## Appendix: Source-line resistance inferred from threshold shifts between straps

### A.1 Array, conventions and data

A planar single-level NAND array has a common source line that is tied to metal straps at widely spaced points. One section between neighbouring straps spans $N=$ 1024 bit-line pitches of $p=$ 100 nm, so its length is $L=Np=$ 102.4 µm. Strings join the source line at the nodes $k=1,\dots,N-1$; the straps sit at $k=0$ and $k=N$. Voltages are measured from the p-well, which is held at ground. Current that flows from a string into the source line counts as positive.

The threshold of a cell is the control-gate voltage at which its string carries a fixed trip current $i_t$. Two sets of threshold shifts are available. Their values were made for this exercise and are rounded to the nearest millivolt, as data are.

**Set 1, forced source bias.** One string conducts, and both straps are driven to a voltage $u$. The shift $w$ is the threshold at $u$ minus the threshold at $u=0$.

| $u$ (V) | $w$ (mV) |
|---|---|
| 0.1 | 126 |
| 0.2 | 249 |
| 0.3 | 377 |
| 0.4 | 498 |

**Set 2, loaded source line.** Both straps are grounded. The shift $s$ is the threshold of a cell at node $m$ with all other strings of the section conducting, minus its threshold with those strings off. Each conducting background string carries a regulated current $i_b=$ 200 nA.

| Node $m$ | $s$ (mV) |
|---|---|
| 128 | 87 |
| 256 | 146 |
| 384 | 185 |
| 512 | 195 |
| 640 | 183 |
| 768 | 149 |
| 896 | 85 |

Every shift has its own freshly taken reference reading. The errors of the shifts are therefore taken as independent and Gaussian, with zero mean and standard deviation $\sigma=$ 1.5 mV, rounding included. The current $i_b$ has an independent relative standard error of 1 %, common to all strings. $N$ and $p$ are taken as free of error.

**Problem.** Find the slope factor $n$ of the cells, the midpoint rise $B$ of the source line with all strings conducting, and the source-line resistance per length $r$, each with its standard error. Then find a strap spacing that keeps the apparent threshold shift below 50 mV.

### A.2 Rise of the source line

Let $r$ be uniform and the currents static. A segment between neighbouring nodes has resistance $rp$. With every string carrying $i_b$, current balance at node $k$ reads

$$\frac{v_k-v_{k-1}}{rp}+\frac{v_k-v_{k+1}}{rp}=i_b,\qquad v_0=v_N=0 .$$

The second difference of $k(N-k)$ is $-2$, and this product vanishes at both straps. Hence

$$v_k=\frac{r p\, i_b}{2}\,k(N-k).$$

With $x=kp$ and the current per length $j=i_b/p$, this is $v(x)=rj\,x(L-x)/2$, the solution of $v''=-rj$ for uniform injection. The discrete and continuous descriptions thus agree at every node. For even $N$ the midpoint rises by

$$B=\frac{r j L^2}{8}.$$

The sensed string is not part of the background, and its share has to be removed. A current $i$ injected at node $m$ alone sees the two resistances $rpm$ and $rp(N-m)$ in parallel, and lifts its own node by

$$\frac{r p\, i\, m(N-m)}{N}.$$

For $i=i_b$ this is the fraction $2/N$ of $v_m$. By superposition, the background without the sensed string lifts node $m$ by

$$\Delta v_m=B\left(1-\frac2N\right)g_m,\qquad g_m=\frac{4m(N-m)}{N^2}.$$

The trip current of the sensed string adds the same voltage in the loaded and in the reference reading, so it cancels in $s$. It cancels in $w$ for the same reason.

### A.3 From source rise to threshold shift

The sensed cell is saturated, so that its current does not depend on its drain voltage. Its current is modelled as

$$I=K\,F\!\left(\frac{V_G-V_T}{n}-V_S\right),$$

where $F$ is an increasing function, $V_S$ is the source voltage of the cell and $n$ is its body-effect slope factor referred to the control gate. $K$, $V_T$ and $n$ are constant over the voltages used, and $n$ is the same for all sensed cells.

The devices between the cell and the source line are represented by a fixed resistance. At the trip current they add a fixed voltage, and a rise $\Delta v$ of the source line raises $V_S$ by the same $\Delta v$. Since $F$ is increasing, equal current requires an equal argument:

$$\frac{\Delta V_G}{n}-\Delta v=0\quad\Rightarrow\quad \Delta V_G=n\,\Delta v .$$

The cell appears shifted by $n$ times the rise, although its stored charge is unchanged. The two data sets therefore obey

$$w=n\,u,\qquad s=A\,g_m,\qquad A=nB\left(1-\frac2N\right).$$

Set 2 alone determines the product $nB$. Set 1 supplies $n$ and so separates the two factors.

### A.4 Estimates and their random errors

Both relations are straight lines through the origin. Minimising the sum of squared residuals gives

$$\hat n=\frac{\sum u\,w}{\sum u^2},\qquad \hat A=\frac{S_{gs}}{S_{gg}},\qquad S_{gs}=\sum g\,s,\quad S_{gg}=\sum g^2 .$$

If the shifts have errors $e$, then $\hat A-A=\sum g\,e/S_{gg}$. The errors are independent, so the variance of $\hat A$ is $\sigma^2S_{gg}/S_{gg}^2$. The same step applies to $\hat n$:

$$\sigma_A=\frac{\sigma}{\sqrt{S_{gg}}},\qquad \sigma_n=\frac{\sigma}{\sqrt{\sum u^2}} .$$

The data give

- $\hat n=$ 1.2490 ± 0.0027;
- $\hat A=$ 196.1 ± 0.7 mV.

The midpoint rise and the resistance follow from

$$\hat B=\frac{\hat A}{\hat n\,(1-2/N)},\qquad \hat r=\frac{8\hat B}{jL^2}=\frac{8\hat A}{\hat n\, i_b\,p\,N^2(1-2/N)} .$$

To first order in the errors,

$$\frac{\delta B}{B}=\frac{\delta A}{A}-\frac{\delta n}{n},\qquad
\frac{\delta r}{r}=\frac{\delta A}{A}-\frac{\delta n}{n}-\frac{\delta i_b}{i_b}.$$

The three errors on the right are independent, so their squares add:

$$\left(\frac{\sigma_B}{B}\right)^2=\left(\frac{\sigma_A}{A}\right)^2+\left(\frac{\sigma_n}{n}\right)^2,\qquad
\left(\frac{\sigma_r}{r}\right)^2=\left(\frac{\sigma_B}{B}\right)^2+\left(\frac{\sigma_i}{i_b}\right)^2 .$$

With $j=$ 2 µA/µm the results are

- $\hat B=$ 157.3 ± 0.7 mV;
- $\hat r=$ 60.0 ± 0.7 Ω/µm.

The relative errors that enter $\hat r$ are 0.37 % from $A$, 0.22 % from $n$ and 1 % from $i_b$. The current calibration contributes most. It does not enter $\hat B$, because the rise is read from the cells themselves. The inferred $\hat B$ lies below the largest forced bias of set 1, hence within the range over which $n$ was determined.

### A.5 Tests of the model against the data

For Gaussian errors, the sum of squared residuals divided by $\sigma^2$ has mean $\nu$ and standard deviation $\sqrt{2\nu}$, where $\nu$ is the number of data minus the number of fitted parameters. Set 1 gives 4.3 for $\nu=3$, and set 2 gives 4.5 for $\nu=6$. Both lie within one standard deviation of their means.

The threshold shift $s$ of set 2 is plotted against the node $m$ together with the fitted parabola $\hat A g_m$, for straps 1024 pitches apart and a background current of 200 nA per string. The readings follow the parabola closely on both sides of its maximum of 196.1 mV at the midpoint, and the fitted shift falls to zero at both straps.

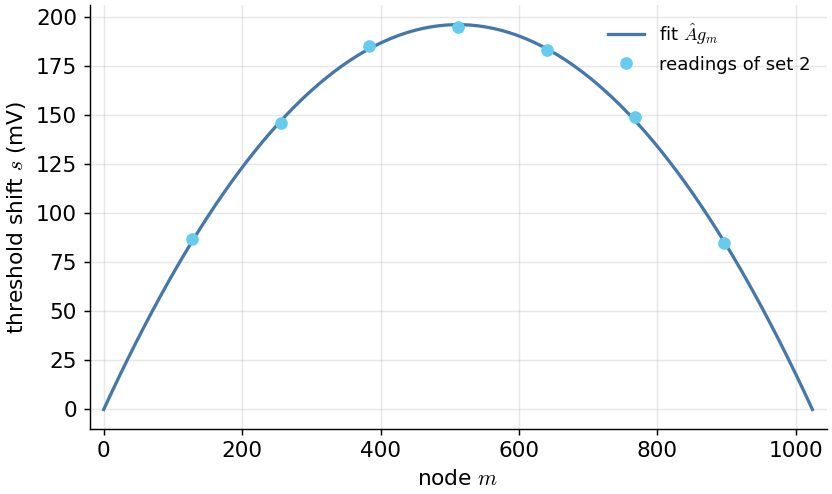

The premise of grounded straps can be tested separately. If the background current lifts both straps by a common voltage $v_0$, every node rises by $v_0$ as well, and set 2 becomes $s=A g_m+c$ with $c=n v_0$. With $S_g=\sum g$ and $S_s=\sum s$, the normal equations for the seven readings are

$$S_{gs}=A\,S_{gg}+c\,S_g,\qquad S_s=A\,S_g+7c .$$

Eliminating $A$ gives

$$\hat c=\frac{S_{gg}S_s-S_gS_{gs}}{D},\qquad D=7S_{gg}-S_g^2 .$$

An error $e$ in a reading at $g$ changes $\hat c$ by $(S_{gg}-S_g\,g)\,e/D$. The squares of these coefficients sum to

$$\frac{7S_{gg}^2-2S_{gg}S_g^2+S_g^2S_{gg}}{D^2}=\frac{S_{gg}}{D},
\qquad\text{so}\qquad \sigma_c=\sigma\sqrt{\frac{S_{gg}}{D}} .$$

The data give $\hat c=$ 0.9 ± 2.0 mV. The offset is smaller than its standard error, so the data are compatible with grounded straps.

The same algebra shows what an overlooked strap rise would do. In the fit through the origin it changes $\hat A$ by

$$\delta A=n v_0\,\frac{S_g}{S_{gg}},$$

which is 1.54 mV for each millivolt of $v_0$. This error has the sign of $v_0$ and is common to all readings. Repeating the readings lowers $\sigma_A$ but leaves $\delta A$ in place.

### A.6 Strap spacing for a given shift

Let the straps be $N'$ pitches apart, with $r$, $p$, $i_b$ and $n$ unchanged. Since $m(N'-m)\le N'^2/4$, the background shifts a cell by at most

$$\frac{n\,r\,p\,i_b N'^2}{8}\left(1-\frac{2}{N'}\right)<\frac{n\,r\,p\,i_b N'^2}{8}.$$

It is sufficient that the right-hand side does not exceed the permitted shift $S=$ 50 mV. This bounds $N'$ by

$$N_S=\sqrt{\frac{8S}{n\,r\,p\,i_b}}=N\sqrt{\frac{S\,(1-2/N)}{A}} .$$

The second form follows on inserting $r$ from A.4: $n$ and $i_b$ cancel. The relative error of $N_S$ is therefore half that of $A$,

$$\frac{\sigma_{N_S}}{N_S}=\frac{\sigma_A}{2A}.$$

The result is $N_S=$ 516.6 ± 1.0. Subtracting two standard errors and rounding down gives a spacing of 514 pitches, or 51.4 µm.

The cancellation has to be respected in the error calculation. The estimate $\hat r$ contains $1/\hat n$ and $1/i_b$, so its error is correlated with theirs. Treating $r$, $n$ and $i_b$ as independent in the first form of $N_S$ would count the errors of $n$ and $i_b$ twice:

$$\frac12\sqrt{\left(\frac{\sigma_A}{A}\right)^2+2\left(\frac{\sigma_n}{n}\right)^2+2\left(\frac{\sigma_i}{i_b}\right)^2}.$$

That expression equals 0.75 %, whereas the correct relative error is 0.19 %. The spacing is known more precisely than the resistance because it depends on the measured shift amplitude alone, through a square root.